Dear colleague,

Three-body recombination in a cold plasma follows from three ingredients: a capture radius, a cross section for collisions between electrons, and a relative speed. The problems below derive each one, combine them into a rate coefficient, and end with the Cu$^+$ ions of a model copper deposition plasma after its power is switched off. The process is
\begin{equation}
e+e+\mathrm{A}^+\to \mathrm{A}+e ,\qquad
\left(\frac{dn_i}{dt}\right)_{\rm rec}=-K_3 n_e^2 n_i ,
\label{def}
\end{equation}
where $n_e$ and $n_i$ are the electron and ion densities. I use SI units and write
\begin{equation}
C=\frac{e^2}{4\pi\varepsilon_0},\qquad \theta=kT ,
\end{equation}
with $T$ the electron temperature and $m$ the electron mass. The electrons are classical and Maxwellian, and the singly charged ion is at rest.

\section*{Problem 1. How close must the electron be?}

An electron collides with a second electron at distance $r$ from the ion. Thomson's premise is that the collision leaves the first electron with the mean thermal kinetic energy $3\theta/2$. For which $r$ is it then bound to the ion?

\textbf{Solution.} The potential energy of the electron in the field of the ion is $-C/r$, with its zero at infinite distance. After the collision its total energy is
\begin{equation}
E=\frac{3}{2}\theta-\frac{C}{r}.
\end{equation}
The electron is bound if $E<0$, that is, if $r<r_T$ with
\begin{equation}
r_T=\frac{2C}{3\theta}.
\label{rt}
\end{equation}
This is the capture radius. Halving the temperature doubles it and multiplies the capture volume by 8.

\section*{Problem 2. How fast do two electrons meet?}

Find the mean relative speed of two electrons and the mean kinetic energy of their relative motion.

\textbf{Solution.} Each Cartesian velocity component of one electron has variance $\theta/m$. The two electrons are independent, so each component of the relative velocity has variance $2\theta/m$. The relative speed $g$ therefore has the distribution
\begin{equation}
f(g)=4\pi g^2\left(\frac{m}{4\pi\theta}\right)^{3/2}
\exp\left(-\frac{mg^2}{4\theta}\right).
\end{equation}
Integration over $g$ gives
\begin{equation}
\langle g\rangle=4\sqrt{\frac{\theta}{\pi m}},\qquad
\langle g^2\rangle=\frac{6\theta}{m}.
\label{g}
\end{equation}
The reduced mass of the pair is $\mu=m/2$, so the mean relative kinetic energy is
\begin{equation}
\frac{1}{2}\mu\langle g^2\rangle=\frac{3}{2}\theta .
\label{erel}
\end{equation}

\section*{Problem 3. What counts as a collision?}

Call an encounter strong if it turns the relative velocity of the two electrons by at least a right angle. Find the cross section for strong encounters at the mean relative energy of Problem 2.

\textbf{Solution.} Let $\epsilon$ be the relative kinetic energy at large separation and $b$ the impact parameter. The repulsive potential energy at separation $r$ is $C/r$. With $u=b/r$ and $\beta=C/(2\epsilon b)$, energy and angular momentum conservation give the deflection angle
\begin{equation}
\chi=\pi-2\int_0^{u_m}\frac{du}{\sqrt{1-u^2-2\beta u}},
\qquad u_m=\sqrt{1+\beta^2}-\beta .
\end{equation}
The upper limit is the positive zero of the radicand and belongs to the point of closest approach. Completing the square turns the radicand into $1+\beta^2-(u+\beta)^2$. The integral is then $\pi/2-\arctan\beta$, and
\begin{equation}
\tan\frac{\chi}{2}=\frac{C}{2\epsilon b}.
\end{equation}
The angle falls as $b$ grows. Strong encounters are thus those with $b\le C/(2\epsilon)$. Setting $\epsilon=3\theta/2$ from (\ref{erel}) gives the cross section
\begin{equation}
\sigma=\pi\left(\frac{C}{3\theta}\right)^2=\frac{\pi r_T^2}{4}.
\label{sigma}
\end{equation}
The disc for strong encounters has half the capture radius, and its area scales as $T^{-2}$.

\section*{Problem 4. The rate coefficient}

Combine the three results into $K_3$. Use these premises:
\begin{itemize}
\item Inside the capture sphere the electrons have the density $n_e$ and the relative speeds of the gas far from the ion.
\item The cross section keeps the value (\ref{sigma}) for all relative speeds.
\item Each strong encounter inside the sphere binds one of the two electrons, and the other one escapes.
\item A bound electron is not set free again.
\end{itemize}

\textbf{Solution.} A volume $V$ with $N$ electrons contains $N(N-1)/2$ pairs. For large $N$ the number of strong encounters per volume and time is therefore
\begin{equation}
w=\frac{1}{2}n_e^2\,\sigma\langle g\rangle .
\end{equation}
The factor $1/2$ prevents each pair from being counted twice. Read as an average over many ions, $w$ also gives the encounter rate density inside the capture spheres. The capture rate per ion is $w$ times the sphere's volume. Division by $n_e^2$ yields
\begin{equation}
K_3=\frac{1}{2}\,\frac{4\pi r_T^3}{3}\,\sigma\langle g\rangle .
\end{equation}
Inserting (\ref{rt}), (\ref{g}) and (\ref{sigma}) gives
\begin{equation}
K_3=A\,\frac{C^5}{m^{1/2}\theta^{9/2}},\qquad
A=\left(\frac{2}{3}\right)^6\pi^{3/2}.
\label{k3}
\end{equation}
The prefactor is $A=$ 0.489. The temperature exponent has three parts: the capture volume contributes $-3$, the cross section $-2$, and the relative speed $+1/2$. Their sum is $-9/2$.

\section*{Problem 5. Does the exponent depend on my criteria?}

You may object to the right angle in Problem 3, or to the thermal energy left over in Problem 1. Show that the exponents in (\ref{k3}) follow from dimensions alone if $K_3$ depends on $C$, $m$ and $\theta$ and on no other dimensional quantity.

\textbf{Solution.} By (\ref{def}), $K_3$ has the dimension length$^6$/time. Write $K_3\propto C^p m^q\theta^s$. The dimension of $C$ is energy times length, and that of $\theta$ is energy. Comparing the powers of length, time and mass gives
\begin{equation}
3p+2s=6,\qquad -2p-2s=-1,\qquad p+q+s=0 .
\end{equation}
The second equation says $p+s=1/2$. The third then gives $q=-1/2$, and the first gives $p=5$ and $s=-9/2$. The solution is unique, so $C$, $m$ and $\theta$ form no dimensionless product on which $K_3$ could depend further. A different angle in Problem 3, or a different multiple of $\theta$ in Problem 1, changes $A$ and leaves the exponents as they are.

The same argument shows what would alter the scaling: a further dimensional quantity, such as a screening length that cuts off the Coulomb field inside the capture sphere.

\section*{Problem 6. What to plot}

Let recombination be the only loss in a uniform plasma with $n_e=n_i=n$ and constant $T$. Which plot of your density record is a straight line, and how well does its slope determine the temperature?

\textbf{Solution.} Equation (\ref{def}) becomes $dn/dt=-K_3n^3$. Hence $d(n^{-2})/dt=2K_3$, and
\begin{equation}
\frac{1}{n^2}=\frac{1}{n_0^2}+2K_3t ,
\label{line}
\end{equation}
where $n_0$ is the density at $t=0$. Plot $1/n^2$ against time; the slope is $S=2K_3$. The density has halved when $1/n^2=4/n_0^2$, which happens at $t=3/(2K_3n_0^2)$.

Doubling the temperature divides the slope by $2^{9/2}=$ 22.6. Conversely, (\ref{k3}) gives
\begin{equation}
\theta=\left(\frac{2AC^5}{m^{1/2}S}\right)^{2/9}.
\end{equation}
A factor of 2 in the slope, or in the prefactor $A$, changes the inferred temperature by the factor $2^{2/9}=$ 1.17. The steep law makes the slope a forgiving thermometer, while a prediction of the slope from a measured temperature inherits $9/2$ times the small relative error of that temperature.

\section*{Problem 7. Competition with the wall}

Now let ions also reach the wall, with a constant loss frequency $\nu$. The density is uniform, $n_e=n_i=n$, and $T$ is constant. Find $n(t)$ and the fraction $\phi$ of the initial ions that recombine in the volume.

\textbf{Solution.} The balance is
\begin{equation}
\frac{dn}{dt}=-\nu n-K_3n^3,\qquad
\rho=\frac{K_3n_0^2}{\nu},
\label{both}
\end{equation}
where $\rho$ is the ratio of the two losses at $t=0$. The quantity $z=n_0^2/n^2$ obeys the linear equation $dz/dt=2\nu(z+\rho)$ with $z(0)=1$. Its solution gives
\begin{equation}
n(t)=\frac{n_0}{\sqrt{(1+\rho)e^{2\nu t}-\rho}} .
\end{equation}
The density has halved when $z=4$, at the time
\begin{equation}
t_{1/2}=\frac{1}{2\nu}\ln\frac{4+\rho}{1+\rho}.
\label{thalf}
\end{equation}

For the fraction, no time integral is needed. While the density falls by $dn$, the volume process takes the share $K_3n^3/(\nu n+K_3n^3)$ of the loss. With $y=n/n_0$,
\begin{equation}
\phi=\int_0^1\frac{\rho y^2}{1+\rho y^2}\,dy
=1-\frac{\arctan\sqrt{\rho}}{\sqrt{\rho}} .
\label{phi}
\end{equation}
The remaining fraction $1-\phi$ arrives at the wall as ions. For $\rho\to0$ the expansion of the arctangent gives $\phi\to\rho/3$, so the recombined fraction itself scales as $T^{-9/2}$. For $\rho\to\infty$ the arctangent tends to $\pi/2$, and the fraction reaching the wall tends to $\pi/(2\sqrt{\rho})$, which scales as $T^{9/4}$.

\section*{Problem 8. Cu$^+$ in the afterglow of a deposition plasma}

The power of a model copper plasma is switched off at $t=0$. All its ions are Cu$^+$, and the initial density is $n_0=$ 10¹³ cm$^{-3}$. The wall loss frequency is assumed to be $\nu=$ 1000 s$^{-1}$ at every electron temperature considered. Compare afterglows held at $\theta=$ 0.05, 0.1 and 0.2 eV. At which temperature are the two losses equal at the start?

\textbf{Solution.} Copper enters (\ref{k3}) through its single charge; the ion mass does not appear because the ion is at rest. Equations (\ref{rt}), (\ref{k3}), (\ref{both}), (\ref{thalf}) and (\ref{phi}) give the following values.

\begin{center}
\begin{tabular}{llllll}
\hline
$\theta$ (eV) & $r_T$ (nm) & $K_3$ (cm$^6$\,s$^{-1}$) & $\rho$ & $\nu t_{1/2}$ & $\phi$\\
\hline
0.05 & 19.2 & 9.08 × 10⁻²² & 90.8 & 0.0161 & 0.846\\
0.1 & 9.60 & 4.01 × 10⁻²³ & 4.01 & 0.234 & 0.447\\
0.2 & 4.80 & 1.77 × 10⁻²⁴ & 0.177 & 0.633 & 0.0535\\
\hline
\end{tabular}
\end{center}

Equal initial losses mean $\rho=1$. Solving $K_3n_0^2=\nu$ for the temperature gives
\begin{equation}
\theta_*=\left(\frac{AC^5n_0^2}{m^{1/2}\nu}\right)^{2/9},
\end{equation}
which is 0.136 eV here, between the last two rows of the table. At $\theta_*$ the fraction recombining in the volume is $1-\pi/4=$ 0.215. Below $\theta_*$ recombination is the faster loss at the start; above it, the wall is.

The crossover between the two losses shows in the recombined fraction (\ref{phi}), plotted here against the electron temperature for $n_0=$ 10¹³ cm$^{-3}$ and $\nu=$ 1000 s$^{-1}$. The fraction falls from nearly 1 to nearly 0 over the range shown. At $\theta_*$, where the initial losses are equal, it is already well below one half, because recombination weakens faster than the wall loss as the density decays.

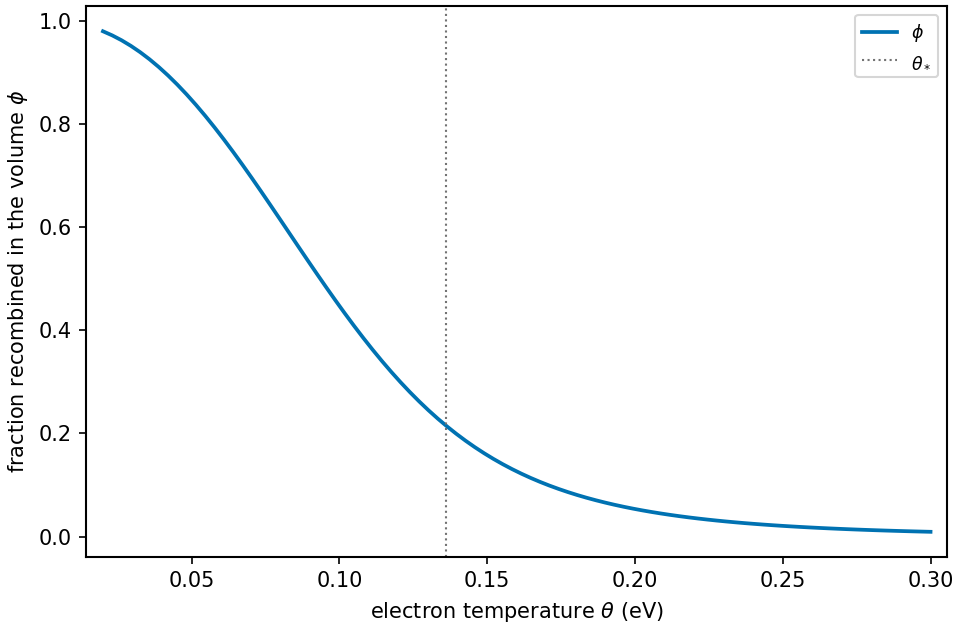

The crossover moves as $n_0^{4/9}\nu^{-2/9}$. Doubling the initial density raises $\theta_*$ by the factor 1.36, and doubling the wall loss frequency lowers it by the factor 1.17.

The bare Coulomb field used in Problem 1 can be checked against the electron Debye length
\begin{equation}
\lambda_D=\sqrt{\frac{\varepsilon_0\theta}{n_ee^2}} .
\end{equation}
The ratio $r_T/\lambda_D$ scales as $n_e^{1/2}\theta^{-3/2}$, so among these cases it is largest in the coldest one at $t=0$. There $\lambda_D=$ 526 nm and $r_T/\lambda_D=$ 0.0365. The capture sphere lies inside the Debye length in all three afterglows and stays there as the density decays.

For your copper ions the message is that the electron temperature decides where they end. Between the coldest and the hottest case $\theta$ rises by a factor of 4, $K_3$ falls by a factor of 512, and the fraction of ions that reach the wall still charged grows from 0.154 to 0.946.